## Appendix: Response of the orbital-motion-limited ion current

A cylindrical probe of radius $a$, length $L\gg a$ and lateral area $A=2\pi aL$ sits at potential $-V$ ($V>0$) relative to a chlorine plasma. How do its ion current $I$, the slope $s=dI^2/dV$ and the inferred density respond when one condition changes?

### Premises and result

The positive ions are Cl₂⁺, of charge $e$ and mass $M$. Far from the probe they have density $n$ and are Maxwellian at temperature $T_i$. They move without collisions or magnetic field in a static potential $\phi(r)$ that vanishes at infinity, and are absorbed on contact. End collection is excluded. We assume $-\phi(r)\ge Va^2/r^2$ at every radius $r\ge a$, before and after each change.

An ion arriving with transverse speed $v$ and impact parameter $b$ conserves energy and angular momentum, so its radial kinetic energy is

$$E_r=\tfrac12Mv^2\left(1-b^2/r^2\right)-e\phi(r).$$

Collection requires $E_r(a)\ge0$, that is $b\le b_m=a\sqrt{1+eV/(\tfrac12Mv^2)}$. For these ions the premise on $\phi$ gives $E_r\ge\tfrac12Mv^2(1-a^2/r^2)$, so no barrier turns them back. Averaging the flux through the width $2b_m$ yields

$$I=2eLn\langle vb_m\rangle=\frac{enA}{\pi}\sqrt{\frac{2}{M}}\,\sqrt{eV}\;g,\qquad g=\int_0^\infty e^{-u}\sqrt{1+u/\chi}\,du,$$

where $u=Mv^2/(2k_BT_i)$ is exponentially distributed and $\chi=eV/(k_BT_i)$. Differentiation gives

$$s=\frac{2e^3n^2A^2}{\pi^2M}\,gk,\qquad k=\int_0^\infty\frac{e^{-u}\,du}{\sqrt{1+u/\chi}}.$$

Expanding the roots gives $g=1+1/(2\chi)+O(\chi^{-2})$ and $gk=1+1/(4\chi^2)+O(\chi^{-3})$. For $\chi\gg1$, therefore, $I^2$ is linear in $V$, and the apparent density

$$n_{\rm app}=\frac{\pi}{A}\sqrt{\frac{Ms}{2e^3}}$$

returns $n$ without knowledge of either the ion or the electron temperature.

### Predictions by reasoning

1. **Double $V$.** The capture width grows as $\sqrt V$ for $\chi\gg1$, so $I$ rises by about $\sqrt2$ while the slope stays constant to leading order.
2. **Double $a$.** The capture width doubles, so $I$ doubles and $s$ quadruples. Evaluated with the new area, $n_{\rm app}$ is unchanged.
3. **Double $T_i$.** Faster ions bring more flux but are deflected less. The effects cancel in $vb_m$ to leading order, leaving a fractional current rise of about $1/(2\chi)$.
4. **Double the electron temperature $T_e$ at fixed $n$.** Electrons shape $\phi(r)$, but $b_m$ depends on its surface value and not on its profile. Nothing changes.
5. **Replace a fraction $x$ of Cl₂⁺ by Cl⁺ at fixed $n$ and $T_i$.** The currents add, and ions of mass $M/2$ are faster by $\sqrt2$. Both $I$ and $n_{\rm app}$, still evaluated with $M$, rise by the factor $1+(\sqrt2-1)x$.
6. **Double the Cl⁻ density $n_-$ at fixed electron density $n_e$,** starting from an assumed ratio $n_-/n_e$ = 1. Quasineutrality, $n=n_e+n_-$, raises $n$, $I$ and $n_{\rm app}$ by the factor $3/2$.

### Calculation

Take $M$ = 70 amu and a model discharge with assumed values $n$ = 1.0 × 10¹⁶ m⁻³, $T_i$ = 500 K, $a$ = 0.025 mm, $L$ = 10 mm and $V$ = 40 V. Then $\chi$ = 928, $I$ = 8.42 × 10⁻⁶ A and $s$ = 1.77 × 10⁻¹² A²/V. The full integrals give these ratios of new to original values:

| Change | $I$ | $s$ | $n_{\rm app}$ |
|---|---|---|---|
| $V$ doubled | 1.4138 | 1.0000 | 1.0000 |
| $a$ doubled | 2 | 4 | 1 |
| $T_i$ doubled | 1.0005 | 1.0000 | 1.0000 |
| $T_e$ doubled | 1 | 1 | 1 |
| Cl⁺ fraction $x$ = 0.25 | 1.1036 | 1.2178 | 1.1036 |
| $n_-$ doubled | 3/2 | 9/4 | 3/2 |

Doubling $T_i$ shifts $n_{\rm app}$ by a fraction of just 4.3 × 10⁻⁷, whereas the unrecognised Cl⁺ makes it overestimate $n$ by 10.4%. The rise in the last row is real: the slope measures the positive-ion density, which exceeds $n_e$ by $n_-$.

The plot below shows why $T_i$ matters so little: it gives the fractional excess of the current over its cold-ion value, $g-1$, and that of the apparent density, $n_{\rm app}/n-1=\sqrt{gk}-1$, which for pure Cl₂⁺ depend on $\chi$ alone. As $\chi$ grows, the full integrals approach $1/(2\chi)$ for the current but $1/(8\chi^2)$ for the density, because the first-order terms cancel in $gk$. At the model discharge's $\chi$ = 928, thermal motion raises $I$ by a fraction 5.4 × 10⁻⁴ and $n_{\rm app}$ by only 1.4 × 10⁻⁷.

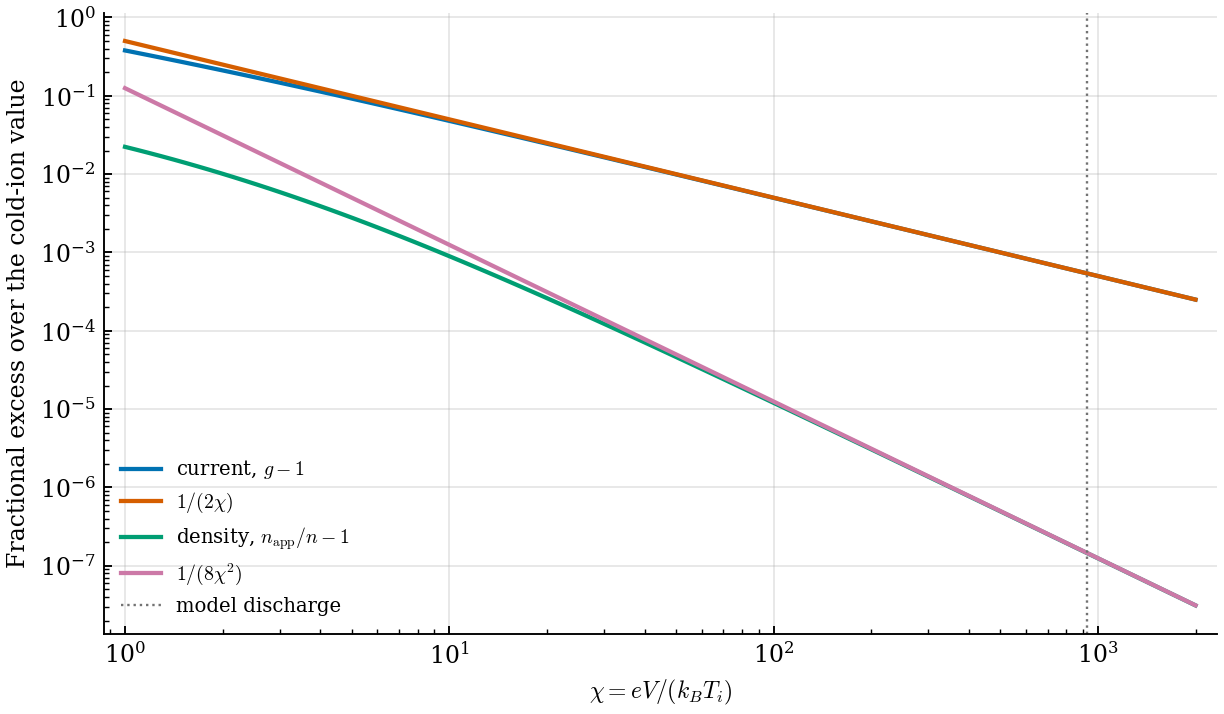

